# Capillary filling law for a power-law underfill

## Result

A liquid with the shear law $\tau = K S^n$ is drawn by capillarity into the gap $h$ between two parallel plates. Here $\tau$ is the magnitude of the shear stress, $S$ the magnitude of the shear rate, $K$ the consistency and $n>0$ the flow index. The time in which the front travels from the entrance to the distance $L$ is

$$
t(L)=\frac{2n+1}{n+1}\,\frac{2}{h}\,L^{(n+1)/n}\left(\frac{K}{\gamma\cos\theta}\right)^{1/n}. \tag{1}
$$

The surface tension of the liquid is $\gamma$. The contact angle $\theta$ is measured through the liquid, is the same on both plates and is smaller than a right angle, so that $\cos\theta>0$.

Solved for the front position $\ell$ at time $t$, the law reads

$$
\ell(t)=\left[\frac{n+1}{2n+1}\,\frac{h\,t}{2}\left(\frac{\gamma\cos\theta}{K}\right)^{1/n}\right]^{n/(n+1)}. \tag{2}
$$

For $n=1$ the consistency is the Newtonian viscosity $\mu$, and (1) becomes the Washburn time for parallel plates,

$$
t=\frac{3\mu L^2}{h\,\gamma\cos\theta}. \tag{3}
$$

## Conventions and common premises

The $x$ axis points from the entrance into the gap. The coordinate $y$ runs across the gap from the mid-plane, so the plates lie at $y=\pm h/2$. Forces, energies and powers are taken per unit width of the plates. The front starts at $\ell=0$ when $t=0$.

Both derivations use these premises:

1. The underfill is a homogeneous, incompressible liquid. Its filler enters through $K$ and $n$, which stay constant during filling.
2. Inertia and gravity are left out.
3. The liquid does not slip on the plates.
4. The velocity is $u(y)$ in the $x$ direction along the whole filled length. The end regions at the entrance and at the meniscus contribute no separate resistance.
5. The reservoir at the entrance and the air ahead of the front have the same pressure, and the air offers no viscous resistance.
6. The plates are smooth, with no bumps in the gap, and nothing varies across the width.

## Form for calculation

The unit of $K$ depends on $n$. A form with ordinary units follows when the liquid is described by its apparent viscosity $\eta_r=\tau/S$ at a reference shear rate $S_r$. The shear law then gives $K=\eta_r S_r^{1-n}$, and hence $K^{1/n}=(\eta_r S_r)^{1/n}/S_r$. With the dimensionless group

$$
X=\frac{\eta_r S_r L}{\gamma\cos\theta}, \tag{4}
$$

equation (1) takes the form

$$
t(L)=\frac{2n+1}{n+1}\,\frac{2L}{h\,S_r}\,X^{1/n}. \tag{5}
$$

The shear rate at the plates when the front stands at $\ell$ is

$$
S_w(\ell)=\left(\frac{\gamma\cos\theta}{K\ell}\right)^{1/n}
=S_r\left(\frac{\gamma\cos\theta}{\eta_r S_r\,\ell}\right)^{1/n}, \tag{6}
$$

and the speed of the front is

$$
\frac{d\ell}{dt}=\frac{n}{2n+1}\,\frac{h}{2}\,S_w(\ell). \tag{7}
$$

Equations (6) and (7) are proved below together with (1).

## Worked case

The model underfill is an epoxy with 60 wt percent silica and the flow index $n$ = 0.8. It fills a gap of 60 µm over a length of 10 mm. The remaining parameters are assumed: an apparent viscosity of 0.5 Pa s at a reference shear rate of 10 s⁻¹, a surface tension of 30 mN/m and a contact angle of 30 degrees. The results belong to this model.

The numerical prefactor $(2n+1)/(n+1)$ is 1.44, and the group $X$ is 1.92. Equation (5) gives a fill time of 109 s. Equations (5), (6) and (7), applied at three positions of the front, give:

| Front position (mm) | Time (s) | Front speed (µm/s) | Shear rate at the plates (s⁻¹) |
|---:|---:|---:|---:|
| 2.50 | 4.82 | 230 | 25.0 |
| 5 | 22.9 | 96.9 | 10.5 |
| 10 | 109 | 40.7 | 4.41 |

Each doubling of the distance multiplies the time by $2^{(n+1)/n}$, which is 4.76 here. For a Newtonian liquid the factor is 4.

## First derivation: force balance and velocity profile

**Driving pressure.** The meniscus between the plates is a circular arc that meets both plates at the angle $\theta$. Its radius is $h/(2\cos\theta)$. By the Young–Laplace law, the liquid just behind the meniscus is below the air pressure by

$$
\Delta p=\frac{2\gamma\cos\theta}{h}. \tag{8}
$$

The liquid at the entrance has the air pressure, so $\Delta p$ is the pressure drop over the filled length $\ell$.

**Shear stress.** Consider the slab of liquid between $-y$ and $y$, with $0<y\le h/2$, along the length $\ell$. The pressure drop pushes it forward with the force $2y\,\Delta p$. The shear stress on its two faces holds it back with the force $2\ell\,\tau(y)$. Without inertia these forces are equal:

$$
\tau(y)=\frac{\Delta p\,y}{\ell}=\frac{2\gamma\cos\theta}{h\,\ell}\,y. \tag{9}
$$

At the plate, $y=h/2$, the stress is $\gamma\cos\theta/\ell$. The gap has cancelled: a narrower gap raises the capillary pressure in the same ratio as it lowers the distance over which the stress builds up.

**Shear rate.** For $y>0$ the velocity falls towards the plate, so $S=-du/dy$. The shear law $K S^n=\tau$ with (9) gives

$$
-\frac{du}{dy}=\left(\frac{\gamma\cos\theta}{K\ell}\right)^{1/n}\left(\frac{2y}{h}\right)^{1/n}
=S_w\left(\frac{2y}{h}\right)^{1/n}. \tag{10}
$$

Setting $y=h/2$ identifies $S_w$ as the shear rate at the plate and proves (6).

**Velocity.** Integration from $y$ to the plate, where $u=0$, gives

$$
u(y)=\frac{n}{n+1}\,\frac{h}{2}\,S_w\left[1-\left(\frac{2y}{h}\right)^{(n+1)/n}\right],\qquad 0\le y\le \frac h2. \tag{11}
$$

The profile is symmetric about the mid-plane.

**Mean velocity.** With $\xi=2y/h$, the mean over the gap is

$$
U=\frac{n}{n+1}\,\frac h2\,S_w\int_0^1\left[1-\xi^{(n+1)/n}\right]d\xi .
$$

The integral of the power is $n/(2n+1)$, so the integral of the bracket is $(n+1)/(2n+1)$. Therefore

$$
U=\frac{n}{2n+1}\,\frac h2\left(\frac{\gamma\cos\theta}{K\ell}\right)^{1/n}. \tag{12}
$$

**Motion of the front.** The liquid is incompressible, so the volume $h\ell$ grows at the rate $hU$. Hence $d\ell/dt=U$, which proves (7). Separation of the variables gives

$$
\int_0^L \ell^{1/n}\,d\ell
=\frac{n}{2n+1}\,\frac h2\left(\frac{\gamma\cos\theta}{K}\right)^{1/n} t .
$$

The left side equals $\dfrac{n}{n+1}L^{(n+1)/n}$. The factor $n$ cancels, and solving for $t$ yields (1). $\blacksquare$

## Second derivation: virtual power and a minimum principle

This route uses neither the capillary pressure nor the solution of a differential equation for the profile. It starts from interfacial energy and finds the front speed as the minimum of a functional.

**Energy released.** Let $\gamma_{SV}$ and $\gamma_{SL}$ be the energies per area of the dry and the wetted plate. When the front advances by $d\ell$, it wets the area $2\,d\ell$ per unit width. The meniscus moves without change of area. With Young's equation, $\gamma_{SV}-\gamma_{SL}=\gamma\cos\theta$, the interfacial energy $F$ changes by

$$
dF=-2\gamma\cos\theta\,d\ell. \tag{13}
$$

**Virtual power.** Freeze the front at $\ell$. Let $v(y)$ be any continuous, piecewise smooth velocity that vanishes on both plates, and let $\bar v$ be its mean over the gap. By incompressibility this velocity would move the front at the speed $\bar v$. Equal pressures at the reservoir and in the air do no net work. The principle of virtual power without inertia then states, for the true velocity $u$ and every such $v$,

$$
\ell\int_{-h/2}^{h/2} K|u'|^{n-1}u'\,v'\,dy=2\gamma\cos\theta\,\bar v, \tag{14}
$$

where the prime denotes $d/dy$.

**Minimum principle.** Define $\varphi(s)=K|s|^{n+1}/(n+1)$. Its derivative $K|s|^{n-1}s$ is the signed shear stress at the velocity gradient $s$. Since $n>0$, $\varphi$ is strictly convex and lies above its tangents:

$$
\varphi(v')\ge\varphi(u')+K|u'|^{n-1}u'\,(v'-u').
$$

Integrate this over the gap, multiply by $\ell$, and apply (14) to the velocity $v-u$. The result is $\mathcal R[v]\ge\mathcal R[u]$ for the functional

$$
\mathcal R[v]=\ell\int_{-h/2}^{h/2}\varphi(v')\,dy-2\gamma\cos\theta\,\bar v. \tag{15}
$$

The true velocity therefore minimises $\mathcal R$. Strict convexity makes the minimiser unique.

**Minimum at a fixed mean speed.** Fix $\bar v=V\ge0$. Since $v$ vanishes on the plates, integration by parts gives

$$
hV=\int_{-h/2}^{h/2}v\,dy=-\int_{-h/2}^{h/2}y\,v'\,dy .
$$

Hölder's inequality with the conjugate exponents $n+1$ and $(n+1)/n$ yields

$$
hV\le\left(\int_{-h/2}^{h/2}|v'|^{n+1}dy\right)^{1/(n+1)}J^{\,n/(n+1)}, \tag{16}
$$

with

$$
J=\int_{-h/2}^{h/2}|y|^{(n+1)/n}dy=\frac{2n}{2n+1}\left(\frac h2\right)^{(2n+1)/n}. \tag{17}
$$

Raising (16) to the power $n+1$ gives the lower bound

$$
\int_{-h/2}^{h/2}|v'|^{n+1}dy\ge\frac{(hV)^{n+1}}{J^n}. \tag{18}
$$

The bound is reached when $-v'$ has the sign of $y$ and a magnitude proportional to $|y|^{1/n}$. This gradient is odd in $y$, so its integral across the gap is zero and a velocity that vanishes on both plates exists. The least value of $\mathcal R$ at the mean speed $V$ is thus

$$
\mathcal R_m(V)=\frac{K\ell\,(hV)^{n+1}}{(n+1)J^n}-2\gamma\cos\theta\,V. \tag{19}
$$

A negative mean speed gives $\mathcal R>0$, whereas the liquid at rest gives $\mathcal R=0$. The minimum therefore lies at $V\ge0$.

**Front speed.** The function $\mathcal R_m$ is convex in $V$, and its derivative vanishes when

$$
\frac{K\ell\,h^{n+1}V^n}{J^n}=2\gamma\cos\theta,
\qquad\text{so}\qquad
V=\frac Jh\left(\frac{2\gamma\cos\theta}{K h\,\ell}\right)^{1/n}. \tag{20}
$$

From (17), $J/h=\dfrac{n}{2n+1}\left(\dfrac h2\right)^{(n+1)/n}$. The factor $(2/h)^{1/n}$ in (20) removes the power $1/n$ of $h/2$, which leaves

$$
\frac{d\ell}{dt}=V=\frac{n}{2n+1}\,\frac h2\left(\frac{\gamma\cos\theta}{K\ell}\right)^{1/n}. \tag{21}
$$

**Fill time.** Differentiate $\ell^{(n+1)/n}$ with respect to time and insert (21):

$$
\frac{d}{dt}\,\ell^{(n+1)/n}=\frac{n+1}{n}\,\ell^{1/n}\frac{d\ell}{dt}
=\frac{n+1}{2n+1}\,\frac h2\left(\frac{\gamma\cos\theta}{K}\right)^{1/n}.
$$

The right side is constant. Hence $\ell^{(n+1)/n}$ grows in proportion to $t$ from zero. This is (2), and setting $\ell=L$ gives (1). $\blacksquare$

## Consequences

**Gap and consistency.** The fill time varies as $1/h$ for every $n$, when the other quantities are fixed. It varies as $K^{1/n}$; the exponent $1/n$ is 1.25 in the worked case.

**Speed and elapsed time.** Since $t$ is proportional to $\ell^{(n+1)/n}$, the front speed at any moment is

$$
\frac{d\ell}{dt}=\frac{n}{n+1}\,\frac{\ell}{t}. \tag{22}
$$

**Comparison with a constant viscosity.** Let a Newtonian liquid have the viscosity $\eta_r$ and the same $\gamma$ and $\theta$. Its time $t_N$ follows from (3), and division of (5) by it gives

$$
\frac{t}{t_N}=\frac{2(2n+1)}{3(n+1)}\,X^{(1-n)/n}. \tag{23}
$$

For $n<1$ this ratio rises with $L$, because $X$ is proportional to $L$. It equals 1 at

$$
L_*=\frac{\gamma\cos\theta}{\eta_r S_r}\left[\frac{3(n+1)}{2(2n+1)}\right]^{n/(1-n)}. \tag{24}
$$

The shear-thinning liquid reaches distances below $L_*$ sooner than the Newtonian one, and distances above $L_*$ later. In the worked case $L_*$ is 6.04 mm, which is shorter than the flow length. The Newtonian time over the full length is 96.2 s, against 109 s for the power-law liquid.

At which distances is the shear-thinning liquid ahead of the Newtonian one, and by how much? The plot shows the ratio $t/t_N$ from (23) against the distance $L$, with $n$ = 0.8, $\eta_r$ = 0.5 Pa s, $S_r$ = 10 s⁻¹, $\gamma$ = 30 mN/m and $\theta$ = 30 degrees held fixed; the gap cancels. The ratio is 0.80 at 2.50 mm, passes 1 at $L_*$ and reaches 1.13 at the full length.

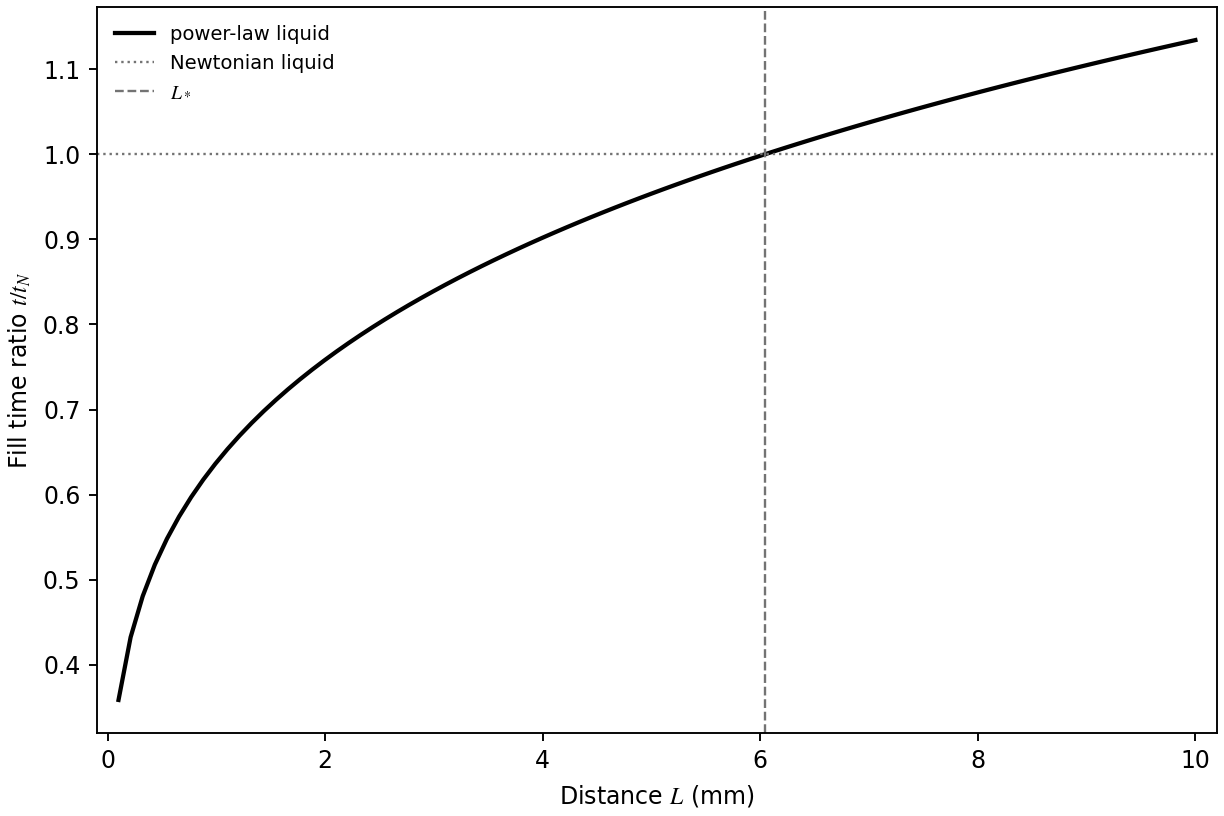

## What each route assumes

Both routes need the six common premises, the power law at all shear rates in the gap, and constant values of $\gamma$ and $\theta$. They differ in how they bring in capillarity and mechanics.

| Point | Force balance | Minimum principle |
|---|---|---|
| Capillary drive | Young–Laplace law for a circular meniscus | Interfacial energies and Young's equation |
| Meaning of $\theta$ | Angle at which the moving meniscus meets the plates | Equilibrium angle fixed by the interfacial energies |
| Contact line | Its effect is contained in the given $\theta$ | No dissipation at the contact line |
| Mechanics | Balance of forces on each slab | Virtual power for every admissible velocity |
| Use of the shear law | Inverted to give the shear rate from the stress | Written as the derivative of a convex potential |
| Velocity profile | Found by integration | Found from the equality case of Hölder's inequality |

The first route thus accepts a constant advancing angle that differs from the equilibrium angle. The second route, as written, requires the two angles to be equal. When they are equal, both routes give the same front speed, (12) and (21), and therefore the same fill time (1).